\section*{Dimer pairing and the reaction order of recombinative desorption}

Two hydrogen atoms leave a surface together as H$_2$. If the partners meet at random, the rate grows as the square of the coverage; if they already sit in pairs, it grows in proportion to the coverage. This guide derives the law that joins the two cases for a model of hydrogen on Si(100). At each \textbf{Predict} prompt, write down your answer before reading on.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item The surface consists of a large number $M$ of identical dimers. Each dimer has two equivalent sites, and each site holds at most one H atom.
\item Dimers are independent: atoms on different dimers do not interact.
\item Two atoms on the same dimer have an energy lower by $\varepsilon\ge 0$ than two atoms on separate, singly occupied dimers. A positive $\varepsilon$ therefore favours pairing. Apart from this energy, an adsorbed atom contributes the same statistical weight wherever it sits.
\item Atoms move between dimers so fast compared with desorption that the occupations keep their equilibrium distribution at the current coverage.
\item H$_2$ leaves from doubly occupied dimers only, with a rate constant $k_{\mathrm d}$ per such dimer. At fixed temperature $k_{\mathrm d}$ does not depend on coverage. Nothing adsorbs during desorption.
\end{enumerate}

Let $n_0$, $n_1$ and $n_2$ be the fractions of dimers that are empty, singly occupied and doubly occupied. The coverage $\theta$ is the number of H atoms per site, so $0\le\theta\le1$. Counting dimers and atoms gives
\begin{equation}
n_0+n_1+n_2=1,\qquad \theta=\tfrac12 n_1+n_2 .
\label{eq:count}
\end{equation}

\subsection*{2. From pairs to a rate}

\textbf{Predict.} One desorption event removes two atoms. Does a factor 2 appear in the equation for $d\theta/dt$?

There are $k_{\mathrm d}n_2M$ events per unit time, and they remove $2k_{\mathrm d}n_2M$ atoms. The surface has $2M$ sites, so the factor cancels:
\begin{equation}
r\equiv-\frac{d\theta}{dt}=k_{\mathrm d}\,n_2 .
\label{eq:rate}
\end{equation}
The rate is first order in $n_2$. Its order in $\theta$ depends on how $n_2$ follows the coverage, and that is a question of equilibrium statistics.

\subsection*{3. The pairing equilibrium}

Single out one dimer. The other dimers act as a reservoir of atoms with chemical potential $\mu$ at temperature $T$. In the grand canonical distribution each adsorbed atom contributes a factor $z$, which combines $e^{\mu/k_{\mathrm B}T}$ with the weight of an isolated adsorbed atom. The pairing energy contributes
\begin{equation}
w=e^{\varepsilon/k_{\mathrm B}T}\ge1 .
\label{eq:w}
\end{equation}

\textbf{Predict.} What are the relative weights of an empty, a singly occupied and a doubly occupied dimer?

The empty dimer has weight 1. A single atom can sit on either of two sites, which gives $2z$. Two identical atoms fill the dimer in one way, which gives $wz^2$. The sum of the weights is
\begin{equation}
q=1+2z+wz^2,
\label{eq:q}
\end{equation}
and the fractions are
\begin{equation}
n_0=\frac1q,\qquad n_1=\frac{2z}{q},\qquad n_2=\frac{wz^2}{q}.
\label{eq:fractions}
\end{equation}
Form the combination in which both $z$ and $q$ cancel:
\begin{equation}
\frac{n_1^2}{n_0n_2}=\frac{4z^2}{wz^2}=\frac4w=4\,e^{-\varepsilon/k_{\mathrm B}T}.
\label{eq:massaction}
\end{equation}
This is the law of mass action for the exchange of two singly occupied dimers against one empty and one doubly occupied dimer. The factor 4 counts the two positions of the atom on each of the two singly occupied dimers.

\subsection*{4. Solving for the paired fraction}

Equations \eqref{eq:count} and \eqref{eq:massaction} are three conditions on three fractions at given $\theta$. Use half the singly occupied fraction as the unknown, $u=n_1/2$. Then \eqref{eq:count} gives
\begin{equation}
n_1=2u,\qquad n_2=\theta-u,\qquad n_0=1-\theta-u .
\label{eq:u}
\end{equation}

\textbf{Predict.} Insert these into \eqref{eq:massaction}. What is the degree of the equation for $u$, and what happens to it at $w=1$?

The substitution gives $wu^2=(\theta-u)(1-\theta-u)$. The right side expands to $\theta(1-\theta)-u+u^2$, so
\begin{equation}
(w-1)u^2+u-\theta(1-\theta)=0 .
\label{eq:quadratic}
\end{equation}
The equation is quadratic for $w>1$ and linear for $w=1$. Define
\begin{equation}
s=\sqrt{1+4(w-1)\,\theta(1-\theta)}\;\ge1 .
\label{eq:s}
\end{equation}
For $w>1$ and $0<\theta<1$ the two roots have a negative product, so one of them is positive. A fraction cannot be negative, which selects
\begin{equation}
u=\frac{s-1}{2(w-1)}=\frac{2\theta(1-\theta)}{1+s}.
\label{eq:uroot}
\end{equation}
The second form follows from $(s-1)(s+1)=4(w-1)\theta(1-\theta)$. It also holds at $w=1$, where $s=1$ and $u=\theta(1-\theta)$ solves the linear equation.

The root must also leave $n_2$ and $n_0$ positive. The left side of \eqref{eq:quadratic} increases with $u$ for $u\ge0$. At $u=\theta$ it equals $w\theta^2>0$, and at $u=1-\theta$ it equals $w(1-\theta)^2>0$. The root therefore lies below both $\theta$ and $1-\theta$, as required. The paired fraction and the rate are
\begin{equation}
n_2=\theta-\frac{2\theta(1-\theta)}{1+s},\qquad
r=k_{\mathrm d}\left[\theta-\frac{2\theta(1-\theta)}{1+s}\right].
\label{eq:n2}
\end{equation}

\subsection*{5. Two limiting rate laws}

\textbf{Predict.} Set $\varepsilon=0$ in \eqref{eq:n2}. Which power of $\theta$ should remain?

With $w=s=1$, the paired fraction is $\theta-\theta(1-\theta)=\theta^2$. The two sites of a dimer are then occupied independently, and
\begin{equation}
r=k_{\mathrm d}\theta^2\qquad(\varepsilon=0).
\label{eq:second}
\end{equation}
For strong pairing, hold $\theta$ fixed between 0 and 1 and let $w\to\infty$. Then $s\to\infty$, the subtracted term in \eqref{eq:n2} vanishes, and
\begin{equation}
r\to k_{\mathrm d}\theta\qquad(w\to\infty,\ \theta\ \text{fixed}).
\label{eq:first}
\end{equation}
For every $w\ge1$ the rate lies between these laws. Since $s\ge1$, one has $0\le u\le\theta(1-\theta)$, and therefore
\begin{equation}
\theta^2\le n_2\le\theta .
\label{eq:bounds}
\end{equation}

This bounds the coverage in time. The upper bound on $n_2$ gives $d\ln\theta/dt\ge-k_{\mathrm d}$, and the lower bound gives $d(1/\theta)/dt\ge k_{\mathrm d}$. Integrating both from an initial coverage $\theta_i>0$ at $t=0$ yields
\begin{equation}
\theta_i e^{-k_{\mathrm d}t}\le\theta(t)\le\frac{\theta_i}{1+k_{\mathrm d}\theta_i t}.
\label{eq:time}
\end{equation}
The left member is the first-order decay and the right member the second-order decay.

\subsection*{6. The order at any coverage}

Between the limits, define the local reaction order at fixed temperature as
\begin{equation}
m=\frac{d\ln r}{d\ln\theta}=\frac{d\ln n_2}{d\ln\theta}.
\label{eq:mdef}
\end{equation}
The second equality uses the constancy of $k_{\mathrm d}$. A direct derivative of \eqref{eq:n2} would work, but the factor $z$ gives a shorter route: differentiate $n_2$ and $\theta$ with respect to $\ln z$, then divide.

\textbf{Predict.} What is $d\ln q/d\ln z$ in terms of the coverage?

From \eqref{eq:q} and \eqref{eq:fractions},
\begin{equation}
\frac{d\ln q}{d\ln z}=\frac{2z+2wz^2}{q}=n_1+2n_2=2\theta ,
\label{eq:dq}
\end{equation}
the mean number of atoms on a dimer. Since $n_2=wz^2/q$,
\begin{equation}
\frac{d\ln n_2}{d\ln z}=2-2\theta .
\label{eq:dn2}
\end{equation}
For the coverage, differentiate $\theta=(z+wz^2)/q$ with the product rule:
\begin{equation}
\frac{d\theta}{d\ln z}=\frac{z+2wz^2}{q}-2\theta^2
=\frac{n_1}{2}+2n_2-2\theta^2 .
\label{eq:dtheta}
\end{equation}
Insert $n_1/2=u$ and $n_2=\theta-u$, and then \eqref{eq:uroot}:
\begin{equation}
\frac{d\theta}{d\ln z}=2\theta(1-\theta)-u
=2\theta(1-\theta)\,\frac{s}{1+s}.
\label{eq:dtheta2}
\end{equation}
The order is $\theta$ times the ratio of \eqref{eq:dn2} to \eqref{eq:dtheta2}. The factor $2\theta(1-\theta)$ cancels, leaving
\begin{equation}
\boxed{\,m=1+\frac1s=1+\frac{1}{\sqrt{1+4\left(e^{\varepsilon/k_{\mathrm B}T}-1\right)\theta(1-\theta)}}\,}
\label{eq:order}
\end{equation}
for $0<\theta<1$.

\subsection*{7. Reading the result}

Without pairing $s=1$ and $m=2$ at every coverage. With $w\to\infty$ at fixed $\theta$, $m\to1$. Equation \eqref{eq:order} thus contains both limiting laws.

\textbf{Predict.} Now keep a finite pairing energy, however large, and let $\theta\to0$. Is the order 1 or 2?

It is 2, because $\theta(1-\theta)\to0$ makes $s\to1$. To see the rate law itself, rewrite \eqref{eq:n2} as
\begin{equation}
n_2=\theta\,\frac{s-1+2\theta}{s+1}.
\label{eq:n2alt}
\end{equation}
For small $\theta$, $s=1+2(w-1)\theta+O(\theta^2)$. The numerator becomes $2w\theta$ and the denominator 2 to leading order, so
\begin{equation}
r\simeq k_{\mathrm d}\,w\,\theta^2\qquad(\theta\to0,\ w\ \text{fixed}).
\label{eq:dilute}
\end{equation}
Pairing raises the coefficient by the factor $w$ but leaves the square. First-order behaviour thus requires more than $w\gg1$: it requires $4(w-1)\theta(1-\theta)\gg1$.

The local order also tends to 2 as $\theta\to1$. Here it describes a slope, not a rate proportional to $\theta^2$. Equation \eqref{eq:count} gives $n_2=2\theta-1+n_0$. Exchanging atoms and vacancies exchanges $\theta$ with $1-\theta$ and $n_2$ with $n_0$ in \eqref{eq:u} and leaves \eqref{eq:quadratic} unchanged. By \eqref{eq:dilute}, $n_0\simeq w(1-\theta)^2$ near full coverage. Hence $n_2\simeq2\theta-1$ to first order in $1-\theta$, with logarithmic slope 2 at $\theta=1$.

\textbf{Predict.} At which coverage is the order smallest?

The product $\theta(1-\theta)$ is largest at $\theta=\frac12$, where $s=\sqrt w$. Thus
\begin{equation}
m_{\min}=1+e^{-\varepsilon/2k_{\mathrm B}T}.
\label{eq:min}
\end{equation}
The midpoint order $m=\frac32$ corresponds to $s=2$, or $4(w-1)\theta(1-\theta)=3$. Real solutions exist for $w\ge4$, and the lower one is
\begin{equation}
\theta_\times=\frac12\left[1-\sqrt{1-\frac{3}{w-1}}\,\right].
\label{eq:cross}
\end{equation}
For $w>4$, the order is below $\frac32$ between $\theta_\times$ and $1-\theta_\times$, and above it outside this interval.

\subsection*{8. Numerical illustration: a model of H on Si(100)}

Take $T=$ 780 K and an assumed pairing energy $\varepsilon=$ 0.25 eV. The thermal energy is $k_{\mathrm B}T=$ 67.2 meV, so $w=$ 41.2 and the mass-action ratio \eqref{eq:massaction} is 0.0970.

\textbf{Predict.} The coverage falls from 0.5 through 0.1 to 0.01. Does the local order rise or fall?

Equations \eqref{eq:u}, \eqref{eq:uroot} and \eqref{eq:order} give the following values. The column $n_2/\theta$ is the share of the adsorbed atoms that sit in pairs; by \eqref{eq:rate} it is also the rate divided by the first-order rate $k_{\mathrm d}\theta$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\theta$ & $n_1$ (\%) & $n_2$ (\%) & $n_2/\theta$ (\%) & $m$\\
\hline
0.5 & 13.5 & 43.3 & 86.5 & 1.16\\
0.1 & 7.29 & 6.35 & 63.5 & 1.25\\
0.01 & 1.52 & 0.242 & 24.2 & 1.62\\
\hline
\end{tabular}
\end{center}

The order rises as the surface empties. It passes $\frac32$ at $\theta_\times=$ 0.0190, between the last two rows. In this model, a desorption run at fixed temperature from $\theta=$ 0.5 to $\theta=$ 0.01 therefore moves from an order nearer 1 to an order nearer 2, while the pairing energy and the rate constant stay the same. These values belong to the model with its assumed pairing energy.

The return of the local order \eqref{eq:order} to 2 as $\theta\to0$ is plotted for four pairing energies at fixed $T=$ 780 K, from the dilute surface up to half coverage. Without pairing the order stays at 2; with pairing it falls as the coverage grows towards $\theta=\frac12$. A larger $\varepsilon$ moves the crossing of $m=\frac32$ to lower coverage, and the vertical line marks $\theta_\times$ for $\varepsilon=$ 0.25 eV.

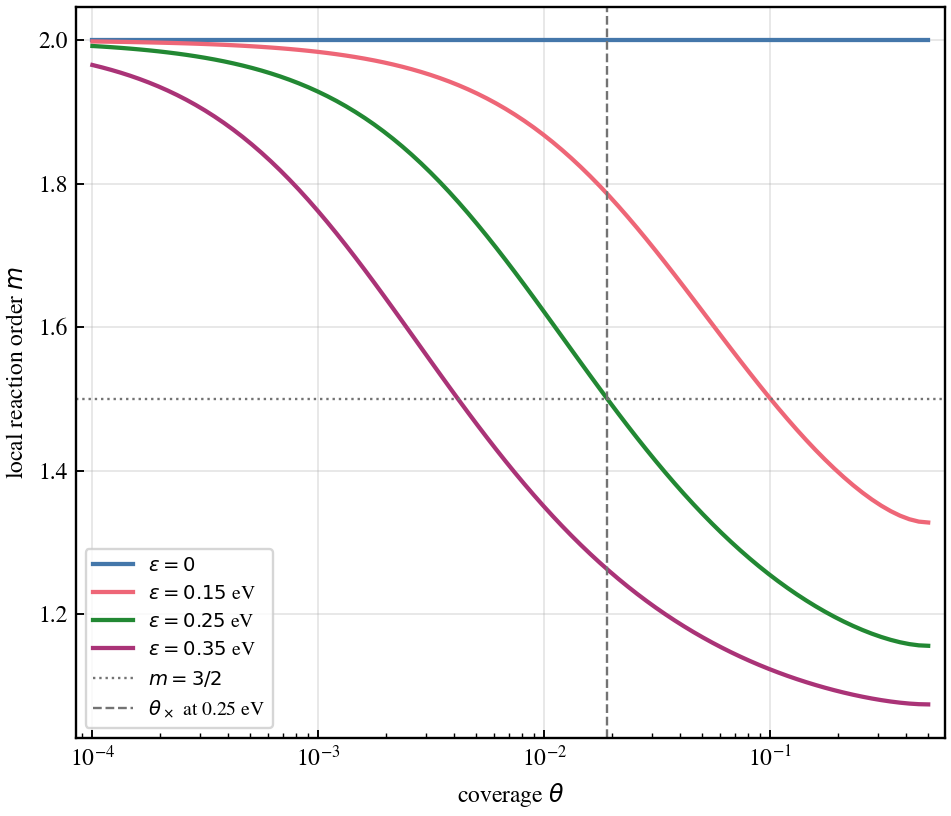

